# Halogen pressure penalty for etching a nitride

## Statement

Let a solid M and its nitride MN$_y$ be etched by a halogen X$_2$ to the same gaseous product MX$_n$. At temperature $T$, and for the same equilibrium pressure of MX$_n$, the nitride requires a halogen pressure larger by the factor

$$r=\frac{p_{\rm nitride}(\mathrm X_2)}{p_{\rm M}(\mathrm X_2)}=P^{\,y/n}\exp\!\left[-\frac{2\,\Delta G_f^\circ}{nRT}\right],\qquad P=\frac{p(\mathrm N_2)}{p^\circ}.$$

Here $\Delta G_f^\circ$ is the standard Gibbs energy of forming MN$_y$ from M and N$_2$, per mole of M, and $p^\circ$ = 100 kPa. The factor exceeds 1 if and only if the nitride is stable against decomposition into M and N$_2$ at the pressure $p(\mathrm N_2)$.

For silicon nitride in fluorine the formula unit per silicon atom is SiN$_{4/3}$, so $y=4/3$, $n=4$ and $\Delta G_f^\circ=\tfrac13\Delta G_f^\circ(\mathrm{Si_3N_4})$:

$$r=P^{1/3}\exp\!\left[-\frac{\Delta G_f^\circ}{2RT}\right].$$

**Premises.** The solids are pure and have unit activity, the gases are ideal, and each etching reaction is at equilibrium. The nitrogen pressure is set independently in the nitride experiment. A halogen pressure stands for the chemical potential $\mu=\mu^\circ+RT\ln(p/p^\circ)$, which gives it a meaning at any magnitude.

## Proof

The two reactions, each per mole of M, are

$$\mathrm M+\tfrac n2\mathrm X_2=\mathrm{MX}_n,\qquad \mathrm{MN}_y+\tfrac n2\mathrm X_2=\mathrm{MX}_n+\tfrac y2\mathrm N_2 .$$

The second is the first minus the formation reaction $\mathrm M+\frac y2\mathrm N_2=\mathrm{MN}_y$. Their equilibrium constants therefore obey $K_{\rm nitride}=K_{\rm M}\exp(\Delta G_f^\circ/RT)$. With $q=p(\mathrm{MX}_n)/p^\circ$ equal in both cases, mass action gives

$$\left(\frac{p_{\rm M}}{p^\circ}\right)^{n/2}=\frac{q}{K_{\rm M}},\qquad \left(\frac{p_{\rm nitride}}{p^\circ}\right)^{n/2}=\frac{q\,P^{y/2}}{K_{\rm M}}\,e^{-\Delta G_f^\circ/RT}.$$

Division removes $q$ and $K_{\rm M}$, and the power $2/n$ yields the stated factor. Its logarithm can be written

$$\ln r=-\frac{2}{nRT}\left(\Delta G_f^\circ-\frac y2RT\ln P\right).$$

The bracket is the Gibbs energy of forming the nitride at the actual nitrogen pressure. It is negative exactly when $r>1$, which proves the stability criterion.

## Inverse problem: silicon nitride against silicon

The following values were made for this exercise and rounded to two decimals. They give $\varphi=-\log_{10}[p(\mathrm F_2)/p^\circ]$ at equilibrium. Both series have $p(\mathrm{SiF_4})$ = 1 kPa. The nitride series has $p(\mathrm N_2)$ = 10 kPa, and the silicon series has no nitrogen.

| $T$ (K) | $\varphi_{\rm Si}$ | $\varphi_{\rm nitride}$ |
|---|---|---|
| 1200 | 32.40 | 30.14 |
| 1300 | 29.67 | 27.88 |
| 1400 | 27.36 | 25.90 |
| 1500 | 25.35 | 24.22 |
| 1600 | 23.61 | 22.71 |

Each $\varphi$ has an independent standard uncertainty $u_\varphi$ = 0.02, rounding included. The nitrogen pressure has a relative standard uncertainty $u_P$ = 2 %, from one calibration error common to the whole nitride series and independent of the errors in $\varphi$. The temperatures are taken as exact.

Assume $\Delta G_f^\circ=\Delta H-T\Delta S$ with constant $\Delta H$ and $\Delta S$ per mole of Si. Find both parameters with their uncertainties, and the nitrogen pressure at which the penalty disappears at 1400 K.

## Solution

**Estimators.** Put $x_i=1/T_i$ and $L_i=\ln r_i=\ln 10\,(\varphi_{{\rm Si},i}-\varphi_{{\rm nitride},i})$. Fit $L=A+Bx$ by least squares to the $N=5$ points. With $S_{xx}=\sum_i(x_i-\bar x)^2$,

$$B=\frac{\sum_i(x_i-\bar x)L_i}{S_{xx}},\qquad A=\bar L-B\bar x,$$

$$\Delta H=-2RB,\qquad \Delta S=2R\left(A-\tfrac13\ln P\right).$$

*Proof.* Inserting $\Delta G_f^\circ=\Delta H-T\Delta S$ into the penalty gives

$$L=\frac13\ln P+\frac{\Delta S}{2R}-\frac{\Delta H}{2R}\,x .$$

Comparison with $A+Bx$ identifies the parameters. All $L_i$ have the same variance, so the points carry equal weight.

**Values.** From the first row to the last, $L_i$ is 5.20, 4.12, 3.36, 2.60 and 2.07. All are positive: the nitride needs the higher fluorine pressure at each temperature. The fit has $B$ = 1.503 × 10⁴ K and $A$ = −7.378, hence

- $\Delta H$ = -250.0 kJ/mol, with standard uncertainty 6.6 kJ/mol;
- $\Delta S$ = -109.9 J/(mol K), with standard uncertainty 4.8 J/(mol K).

Both are per mole of Si; per mole of Si$_3$N$_4$ they are three times as large. They characterise the made-up data set and are not compiled properties of silicon nitride.

The sum of squared residuals divided by the variance of one $L_i$ is 2.79. This lies below its expectation $N-2=3$, so the scatter gives no reason to enlarge the stated errors.

The inverse temperature $1/T$ is the variable against which the plot shows the five values $L_i$ and the fitted line, with $p(\mathrm N_2)$ = 10 kPa and $p(\mathrm{SiF_4})$ = 1 kPa held fixed. The points lie close to the line, which rises to the right: the fluorine pressure penalty grows as the temperature falls.

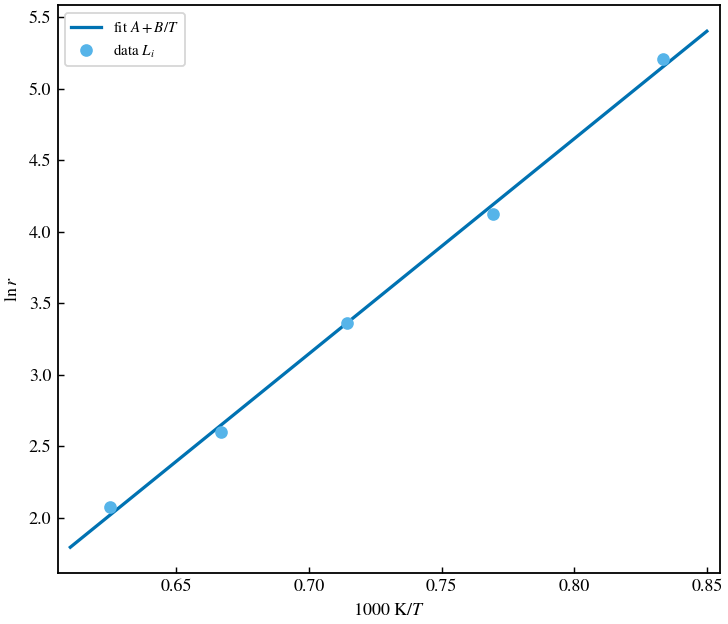

## How the data errors carry through

The difference of two independent readings gives each $L_i$ the standard uncertainty

$$\sigma=\sqrt2\,\ln10\;u_\varphi,$$

here 0.0651. The slope is a weighted sum, $B=\sum_iw_iL_i$ with $w_i=(x_i-\bar x)/S_{xx}$. Since $\sum_iw_i^2=1/S_{xx}$ and $\sum_iw_i=0$, the variance of $B$ is $\sigma^2/S_{xx}$, and $B$ is uncorrelated with $\bar L$. From $A=\bar L-B\bar x$ it follows that

$$u^2(\Delta H)=\frac{4R^2\sigma^2}{S_{xx}},$$

$$u^2(\Delta S)=4R^2\left[\sigma^2\left(\frac1N+\frac{\bar x^2}{S_{xx}}\right)+\frac{u_P^2}{9}\right],$$

$$\mathrm{cov}(\Delta H,\Delta S)=\frac{4R^2\sigma^2\bar x}{S_{xx}}.$$

The term in $u_P$ comes from linearising $\ln P$. The nitrogen calibration error thus shifts $\Delta S$ and leaves $\Delta H$ unchanged. An error shared by $\varphi_{\rm Si}$ and $\varphi_{\rm nitride}$ at the same temperature cancels in $L_i$. A constant offset $d$ in $\varphi_{\rm nitride}$ alone shifts $\Delta S$ by $-2R\,d\ln10$ and again leaves $\Delta H$ unchanged.

For the Gibbs energy the covariance matters. Combining the three expressions in $u^2(\Delta H)+T^2u^2(\Delta S)-2T\,\mathrm{cov}(\Delta H,\Delta S)$ gives

$$u^2(\Delta G_f^\circ)=4R^2T^2\left[\sigma^2\left(\frac1N+\frac{(1/T-\bar x)^2}{S_{xx}}\right)+\frac{u_P^2}{9}\right].$$

At 1400 K the result is $\Delta G_f^\circ$ = -96.1 kJ/mol with standard uncertainty 0.7 kJ/mol. Omitting the covariance would overstate this uncertainty by a factor of 13.

**Nitrogen pressure without penalty.** Setting $r=1$ gives

$$p^*(\mathrm N_2)=p^\circ\exp\!\left[\frac{3\,\Delta G_f^\circ}{2RT}\right],\qquad u(\ln p^*)=\frac{3\,u(\Delta G_f^\circ)}{2RT}.$$

At 1400 K, $p^*$ = 0.42 Pa, with a linearised relative standard uncertainty of 9.0 %. At this pressure silicon and its nitride coexist and require the same fluorine pressure. Above it the nitride is the stable solid and carries the penalty $r=[p(\mathrm N_2)/p^*]^{1/3}$.